# Channel constraint of the $L^2$ pseudopotential

A pseudopotential replaces the nucleus and the core electrons of an atom by an operator that acts on the valence electrons. A semilocal pseudopotential assigns a separate radial potential to each angular momentum. The $L^2$ pseudopotential generates all of these potentials from two radial functions, and it gives the imaginary-time Schrödinger equation the form of a random walk, which diffusion Monte Carlo can sample.

Two restrictions follow from this construction. An equality ties the s, p and d potentials together, and an inequality limits how far the p and d potentials may lie below the s potential. We derive both and apply them to a model of a copper ion with a deep d channel.

## 1. Premises and conventions

**Units.** We use Hartree atomic units: $\hbar=m_e=1$, and two electrons at distance $r$ repel with energy $1/r$. The unit of energy is the hartree, 27.21 eV. The unit of length is the bohr, 0.0529 nm.

**Channels.** In spherical coordinates centred on the ion, the Laplacian and the squared angular momentum are

$$\nabla^2=\frac{1}{r^2}\partial_r\,r^2\partial_r-\frac{L^2}{r^2},\qquad L^2=-\frac{1}{\sin\theta}\partial_\theta\sin\theta\,\partial_\theta-\frac{1}{\sin^2\theta}\partial_\phi^2 . \tag{1}$$

The normalized spherical harmonics obey $L^2Y_{lm}=l(l+1)Y_{lm}$. Channel $l$ is the space spanned by the functions

$$\psi(\mathbf r)=\frac{u(r)}{r}\,Y_{lm}(\theta,\phi),\qquad u(0)=0,\qquad \int_0^\infty u^2\,dr=1, \tag{2}$$

where we take $u$ real. The values $l=0,1,2,3$ are called s, p, d and f. A channel is called deep when its potential lies below that of the s channel.

**The semilocal target.** The operator that we would like to represent is

$$h_{\rm SL}=-\tfrac12\nabla^2+\sum_{l=0}^\infty \tilde V_l(r)\,\Pi_l . \tag{3}$$

Here $\Pi_l$ projects onto channel $l$, and the tilde marks potentials that may be chosen independently of one another. A projector involves an integral over angles, so it connects each point to other points on the same sphere.

**The $L^2$ form.** A pseudo-Hamiltonian uses derivatives in place of projectors:

$$h=-\tfrac12\nabla\cdot\big[1+a(r)\big]\nabla+\frac{b(r)}{2r^2}L^2+v(r). \tag{4}$$

The functions $a$ and $b$ are dimensionless, and $v$ is a local potential. In (4) the second radial derivative carries the factor $-(1+a)/2$, while in (3) it carries $-1/2$. For the two operators to coincide on a channel we therefore need $a=0$. The $L^2$ pseudopotential is this case of (4).

The derivation rests on four premises.

1. One nonrelativistic electron moves in the field of one spherical ion at the origin, and the operator does not act on spin. Section 4 extends the stability result to several electrons.
2. The function $a$ vanishes at every radius.
3. The functions $v$ and $b$ are real, bounded, and smooth for $r>0$.
4. Every normalized wave function with a square-integrable gradient is allowed. In particular, there is no upper limit on $l$.

We call $h$ **stable** if its energy expectation value has a finite lower bound over the allowed wave functions. We call it **admissible** if it is stable and its random walk also has a positive step variance in every direction at every point with $r>0$.

## 2. Two channels fix all the others

Apply $h$ to a function of the form (2). The radial part of the Laplacian gives

$$\frac{1}{r^2}\frac{d}{dr}\left[r^2\frac{d}{dr}\frac{u}{r}\right]=\frac{1}{r^2}\frac{d}{dr}\,(ru'-u)=\frac{u''}{r}.$$

The operator $L^2$ acts on the angles alone, so it is replaced by $l(l+1)$ both in the Laplacian and in the term containing $b$. After removing the common factor $Y_{lm}/r$, we obtain the radial operator

$$h_l\,u=-\tfrac12u''+\left[\frac{l(l+1)}{2r^2}+v(r)+\frac{b(r)\,l(l+1)}{2r^2}\right]u. \tag{5}$$

The first term in the bracket is the centrifugal barrier of the ordinary kinetic energy. The same calculation for (3) gives that barrier plus $\tilde V_l$. The remaining two terms in (5) are thus the channel potential $V_l$ of the $L^2$ form. Setting $l=0$ shows that $v=V_0$, and so

$$V_l(r)=V_0(r)+b(r)\,\frac{l(l+1)}{2r^2}. \tag{6}$$

For $l=1$ the factor $l(l+1)/2$ equals 1. Hence $V_1-V_0=b/r^2$, or

$$b(r)=r^2\,\big[V_1(r)-V_0(r)\big]. \tag{7}$$

The s and p potentials have now used up both free functions. Inserting (7) into (6) gives every other channel:

$$V_l-V_0=\frac{l(l+1)}{2}\,(V_1-V_0). \tag{8}$$

At each radius the p, d and f potentials are displaced from the s potential in the ratio $1:3:6$. For the d channel,

$$V_2-V_0=3\,(V_1-V_0). \tag{9}$$

If we choose to prescribe the s and d potentials, the same relations give

$$b=\frac{r^2}{3}(V_2-V_0),\qquad V_1=\frac{2V_0+V_2}{3},\qquad V_3-V_0=2\,(V_2-V_0). \tag{10}$$

A deep d channel therefore forces a p channel one third as deep and an f channel twice as deep, all measured from $V_0$.

### The error for a general target

Equation (9) can be written as $V_2-3V_1+2V_0=0$. For a target, define the defect

$$\delta(r)=\tilde V_2-3\tilde V_1+2\tilde V_0 .$$

Let $d_l=V_l-\tilde V_l$ be the error of the $L^2$ form in channel $l$. Subtracting the two relations gives $d_2-3d_1+2d_0=-\delta$. By the triangle inequality, $|\delta|$ cannot exceed $1+3+2=6$ times the largest of the three errors. Consequently

$$\max\big(|d_0|,|d_1|,|d_2|\big)\ge\frac{|\delta(r)|}{6}. \tag{11}$$

Wherever the defect is nonzero, no choice of $V_0$ and $b$ reproduces all three target potentials.

## 3. The $L^2$ term is a kinetic energy

To find the restriction on the size of $b$, we rewrite $h$ in terms of gradients. Let $\mathbf n=\mathbf r/r$ be the radial unit vector, and let $P=\mathbb 1-\mathbf n\mathbf n^{T}$ be the matrix that projects a vector onto the plane tangent to the sphere. The gradient splits into two perpendicular parts:

$$\nabla\psi=\mathbf n\,\partial_r\psi+\nabla_\perp\psi,\qquad \nabla_\perp\psi=P\nabla\psi=\frac{\mathbf e_\theta}{r}\,\partial_\theta\psi+\frac{\mathbf e_\phi}{r\sin\theta}\,\partial_\phi\psi .$$

Taking the divergence of the tangential part and comparing it with (1) gives

$$\nabla\cdot\nabla_\perp\psi=-\frac{L^2\psi}{r^2}.$$

The gradient of $b(r)$ points along $\mathbf n$, so its scalar product with $\nabla_\perp\psi$ vanishes. The product rule then lets us move $b$ inside the divergence:

$$\frac{b}{2r^2}L^2\psi=-\tfrac12\,b\,\nabla\cdot\nabla_\perp\psi=-\tfrac12\nabla\cdot(bP\nabla\psi).$$

Adding the ordinary kinetic energy and the local potential yields

$$h=-\tfrac12\nabla\cdot D\nabla+V_0,\qquad D=\mathbb 1+bP=\mathbf n\mathbf n^T+(1+b)P. \tag{12}$$

The matrix $D$ is the inverse-mass tensor of the electron. Its eigenvalue is 1 in the radial direction and $1+b$ in each of the two tangential directions. Lowering the channels with $l>0$ through a negative $b$ thus lowers the kinetic energy of motion around the ion.

Multiply (12) by $\psi^*$, integrate over space and integrate the first term by parts. The energy of a normalized state becomes

$$E[\psi]=\int\left[\tfrac12|\partial_r\psi|^2+\tfrac12(1+b)\,|\nabla_\perp\psi|^2+V_0|\psi|^2\right]d^3r. \tag{13}$$

By premises 3 and 4, each term is finite for every allowed state. We take (13) as the definition of the energy on that whole set of states.

## 4. When the energy has a lower bound

### Sufficiency

Suppose that $b(r)\ge-1$ at every radius. Both gradient terms in (13) are then nonnegative. Dropping them and using the normalization gives

$$E[\psi]\ge\int V_0|\psi|^2\,d^3r\ge\inf_r V_0(r).$$

The right side is finite by premise 3, so $h$ is stable.

### Necessity

For a state in a single channel, multiply (5) by $u$ and integrate over $r$, treating the second derivative by parts. The energy separates into a part that is independent of $l$ and a part proportional to $l(l+1)$:

$$E_l[u]=A[u]+l(l+1)\,K[u], \tag{14}$$

$$A[u]=\int_0^\infty\left(\tfrac12u'^2+V_0u^2\right)dr,\qquad K[u]=\int_0^\infty\frac{1+b}{2r^2}\,u^2\,dr. \tag{15}$$

Suppose now that $b<-1$ at some radius. Because $b$ is continuous, $1+b$ is negative throughout a shell of finite thickness around that radius. Choose a smooth, normalized $u$ that vanishes outside this shell. Then $A[u]$ is finite and $K[u]$ is negative.

Keep this radial function fixed and increase $l$. Each of the resulting states is allowed by premise 4, and (14) gives

$$E_l[u]\to-\infty\qquad\text{as } l\to\infty .$$

The operator is therefore unstable and has no ground state. The argument holds for a shell of any thickness: a thin shell raises the radial kinetic energy in $A$, but that cost does not grow with $l$.

The two arguments together prove that **$h$ is stable if and only if $b(r)\ge-1$ for all $r>0$.**

### Several electrons

For $N$ electrons, take the sum of the one-electron operators plus the Coulomb repulsion of all pairs. If $b\ge-1$, the energy is at least $N\inf V_0$, because the repulsion is nonnegative.

If $b<-1$ in some shell, form a Slater determinant from the orbital used above, with $l\ge1$, and $N-1$ fixed, orthonormal, smooth s orbitals of finite range. The first orbital is orthogonal to the others because its angular momentum differs from theirs. Its direct Coulomb energy with them cannot exceed the maximum of the repulsive potential that they produce, and this maximum is independent of $l$. Its exchange energy with them is not positive.

The total energy is thus at most $E_l[u]$ plus a constant, and it again tends to $-\infty$. Neither antisymmetry nor repulsion changes the stability condition.

## 5. When the random walk exists

Diffusion Monte Carlo evolves a wave function in imaginary time $\tau$ according to $\partial_\tau\psi=-(h-E_T)\psi$, where $E_T$ is a constant reference energy. We insert (12), use Cartesian components and sum over repeated indices. The product rule in the form $D_{ij}\partial_j\psi=\partial_j(D_{ij}\psi)-(\partial_jD_{ij})\psi$ gives

$$\partial_\tau\psi=\tfrac12\,\partial_i\partial_j(D_{ij}\psi)-\partial_i(w_i\psi)-(V_0-E_T)\,\psi,\qquad w_i=\tfrac12\,\partial_jD_{ij}. \tag{16}$$

To evaluate $w_i$, note that $P\nabla b=0$ and that $\partial_j(x_ix_j/r^2)=2x_i/r^2$. It follows that $\partial_jD_{ij}=-2bx_i/r^2$, so $\mathbf w=-b\,\mathbf n/r$.

Equation (16) is a Fokker–Planck equation with an added growth term. Where $\psi$ is positive, it can be read as a density of random walkers. To first order in a time step $t$, a walker moves by a mean displacement $\mathbf w t$ with covariance matrix $Dt$, and its weight is multiplied by $1-(V_0-E_T)t$.

Let $\boldsymbol\xi$ be a vector of three independent Gaussian random numbers with zero mean and unit variance. A step with the required mean and covariance is

$$\mathbf r'=\mathbf r+\mathbf w\,t+\sqrt t\,\left[\mathbf n\mathbf n^T+\sqrt{1+b}\;P\right]\boldsymbol\xi . \tag{17}$$

The covariance is $Dt$ because $\mathbf n\mathbf n^T$ and $P$ are projectors with zero product, so the square of the bracket equals $D$. The variance is $t$ along the radius and $(1+b)t$ along each tangential direction. There are three cases.

- **$b>-1$.** All three variances are positive, and the step has a Gaussian probability density in three dimensions.
- **$b=-1$.** The tangential variances vanish. This value is compatible with stability, but $D$ has no inverse and the step has no three-dimensional density.
- **$b<-1$.** The tangential variances would be negative, which is impossible for a real random variable.

Importance sampling does not alter these cases. It evolves $f=\Phi\psi$, where $\Phi$ is a smooth guiding function, taken positive in the region considered. Substituting $\psi=f/\Phi$ in (16) and multiplying by $\Phi$ leaves the coefficient of the second derivatives of $f$ equal to $D_{ij}/2$.

Combining this section with Section 4, **$h$ is admissible if and only if $b(r)>-1$ for all $r>0$.**

## 6. The channel constraint

Insert (7) into $b>-1$ and divide by $r^2$. Together with (9), this gives the result under premises 1 to 4:

$$\boxed{\;V_2-V_0=3\,(V_1-V_0),\qquad V_1-V_0>-\frac{1}{r^2}\quad\text{for all } r>0\;} \tag{18}$$

If stability is the sole requirement, $>$ is replaced by $\ge$. Multiplying the inequality by $l(l+1)/2$ and using (8) extends it to every channel with $l\ge1$:

$$V_l-V_0>-\frac{l(l+1)}{2r^2},\qquad\text{in particular}\qquad V_2-V_0>-\frac{3}{r^2}. \tag{19}$$

The extra attraction in a channel must be weaker than the centrifugal barrier of that channel at every radius. The inequality sets no upper limit on a repulsive difference. With units restored, the d-channel limit is $-3\hbar^2/(m_er^2)$, where $3\hbar^2/m_e$ equals 0.229 eV nm².

### Consequence for the order of levels

Let $\varepsilon_l$ be the infimum of $E_l[u]$ over normalized radial functions. By the variational principle, it is the lowest level of channel $l$ when that channel has a bound state.

Hardy's inequality states that $\int u^2r^{-2}dr\le4\int u'^2dr$ when $u(0)=0$. It makes $K[u]$ finite whenever the radial kinetic energy is finite, so the same set of radial functions serves in every channel. For any of them, (14) gives

$$E_{l+1}[u]-E_l[u]=2(l+1)\,K[u].$$

A stable operator has $K[u]\ge0$. Taking the infimum over $u$ therefore yields

$$\varepsilon_0\le\varepsilon_1\le\varepsilon_2\le\cdots \tag{20}$$

If the operator is admissible and has a lowest d bound state with radial function $u_d$, we can use $u_d$ as a trial function in the s channel. This gives $\varepsilon_0\le\varepsilon_2-6K[u_d]$ with $K[u_d]>0$, so the s level lies strictly below the d level.

No stable $L^2$ pseudopotential can place its lowest d level below its lowest s level, whatever $V_0$ and $b$ are. Equation (20) compares the lowest level of each channel and makes no statement about higher s levels. A target that keeps an inner s shell among its valence states, below the d shell, is therefore not excluded by the comparison of $\varepsilon_0$ with $\varepsilon_2$.

## 7. Illustration: a model copper ion with a deep d channel

We represent the ion by a one-electron model with the target potentials

$$\tilde V_l=V_0=-\frac{Z\,\mathrm{erf}(r/r_c)}{r}\quad(l\ne2),\qquad \tilde V_2=V_0-\Delta\,e^{-r^2/r_c^2}. \tag{21}$$

The functional forms and all three parameters are assumed. The screened charge $Z$ is 1, the core radius $r_c$ is 1 bohr, and the extra d depth $\Delta$ is 14 hartree (381 eV). The results below belong to this model and are not measured properties of copper.

The definition of the error function gives

$$V_0(r)=-\frac{2Z}{\sqrt\pi}\int_0^{1/r_c}e^{-q^2r^2}\,dq, \tag{22}$$

which shows that $V_0$ is lowest at the origin. No target potential falls below $-2Z/(\sqrt\pi\,r_c)-\Delta$, which is −15.1 hartree. Since the kinetic energy in (3) is nonnegative, this value is a lower bound on the energy of the target.

### Applying the equality

The defect of the target is $\delta=-\Delta e^{-r^2/r_c^2}$. By (11), any $L^2$ form misses at least one of the s, p and d potentials at $r=r_c$ by 23.4 eV or more. We choose to reproduce the s and d potentials. Equation (10) then requires

$$V_1-V_0=-\frac{\Delta}{3}\,e^{-r^2/r_c^2},\qquad b(r)=-\frac{\Delta r^2}{3}\,e^{-r^2/r_c^2}. \tag{23}$$

### Applying the inequality

With $x=r^2/r_c^2$, the function $b$ is proportional to $-xe^{-x}$. The derivative of $xe^{-x}$ is $(1-x)e^{-x}$, so $b$ is lowest at $r=r_c$. Its minimum and the resulting condition on the depth are

$$b_{\min}=-\frac{\Delta r_c^2}{3e},\qquad \Delta<\Delta_c=\frac{3e}{r_c^2}, \tag{24}$$

where $e$ is the base of natural logarithms. The critical depth $\Delta_c$ is 8.15 hartree (222 eV). The assumed depth exceeds it by a factor of 1.72, and $b_{\min}$ is −1.72.

Solving $b(r)=-1$ gives the edges of the shell in which the constraint fails. They lie at 0.534 and 1.56 bohr, or 0.0282 and 0.0824 nm.

The function $b(r)$ of (23) is plotted for a core radius of 1 bohr and three depths: the assumed 14 hartree, the critical depth $\Delta_c$ of 8.15 hartree, and $\Delta_c/2$. At $\Delta_c/2$ the curve stays above $-1$ and the operator is admissible, while at $\Delta_c$ it touches $-1$ at $r=r_c$ and the operator is stable but no longer admissible. At the assumed depth it lies below $-1$ between the two marked edges, where the tangential kinetic energy is negative.

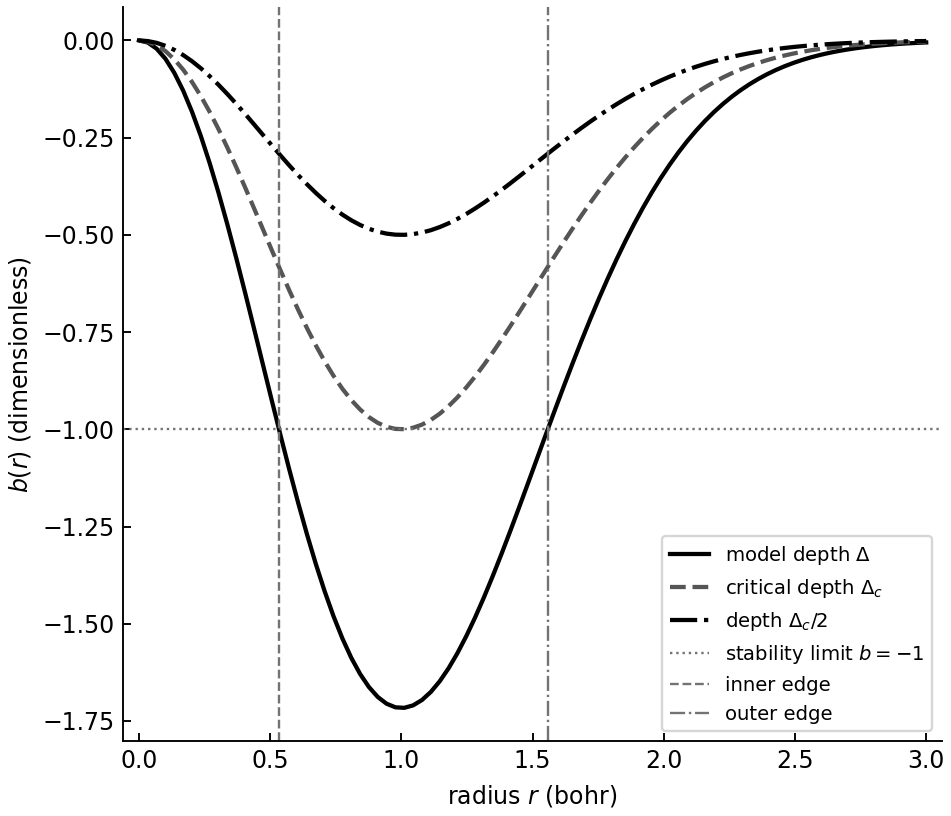

### Following the instability

Take the radial trial function $u=Cr^3e^{-\gamma r^2/2}$, where $C$ normalizes it, with an assumed width parameter $\gamma$ of 2.5 bohr$^{-2}$. Angle brackets denote averages with weight $u^2$. The Gaussian integral $\int_0^\infty r^ke^{-\gamma r^2}dr=\Gamma\big(\tfrac{k+1}{2}\big)/\big(2\gamma^{(k+1)/2}\big)$ gives

$$\langle r^{-2}\rangle=\frac{2\gamma}{5},\qquad\langle r^2\rangle=\frac{7}{2\gamma},\qquad\langle e^{-q^2r^2}\rangle=\left(\frac{\gamma}{\gamma+q^2}\right)^{7/2}.$$

Since $u'=(3/r-\gamma r)u$, the radial kinetic energy is

$$\tfrac12\left(9\langle r^{-2}\rangle-6\gamma+\gamma^2\langle r^2\rangle\right)=\frac{11\gamma}{20}.$$

To average $V_0$, use (22) and substitute $q=\sqrt\gamma\tan\chi$. The integral becomes $\sqrt\gamma\int\cos^5\chi\,d\chi$, with an upper limit at which $\sin\chi$ equals $\sigma=(1+\gamma r_c^2)^{-1/2}$. The two coefficients in (15) are then

$$A=\frac{11\gamma}{20}-2Z\sqrt{\frac{\gamma}{\pi}}\left(\sigma-\frac{2\sigma^3}{3}+\frac{\sigma^5}{5}\right),\qquad K=\frac{\gamma}{5}-\frac{\Delta G}{6}, \tag{25}$$

where $G=\langle e^{-r^2/r_c^2}\rangle=[\gamma r_c^2/(1+\gamma r_c^2)]^{7/2}$. Numerically, $A$ is 0.587 hartree and $K$ is −0.219 hartree.

The trial energy of the $L^2$ form is $A+l(l+1)K$. That of the target is $A+l(l+1)\gamma/5$, lowered by $\Delta G$ when $l=2$.

| $l$ | Target (hartree) | $L^2$ form (hartree) |
|---|---|---|
| 0 | 0.59 | 0.59 |
| 1 | 1.59 | 0.15 |
| 2 | -0.72 | -0.72 |
| 3 | 6.59 | -2.04 |
| 4 | 10.59 | -3.79 |
| 10 | 55.59 | -23.47 |

The two columns agree for s and d, as constructed, so a comparison restricted to those channels would not reveal the instability. Because $K$ is negative, the last column decreases without limit. At $l=10$ it is already below the lower bound on the entire spectrum of the target.

### The error that remains after any refit

The d entry in the table is a variational upper bound, so the lowest d level of the target lies at or below −19.7 eV. In the s channel, $\mathrm{erf}(r/r_c)\le1$ implies $V_0\ge-Z/r$. The lowest s level therefore lies at or above the hydrogenic ground-state energy $-Z^2/2$, which is −13.6 eV.

The model thus has its lowest d level at least 6.11 eV below its lowest s level. By (20), every stable $L^2$ pseudopotential has $\varepsilon_2-\varepsilon_0\ge0$. Whatever functions $V_0$ and $b$ are fitted, a stable $L^2$ pseudopotential misses the s–d level separation of this model by at least 6.11 eV.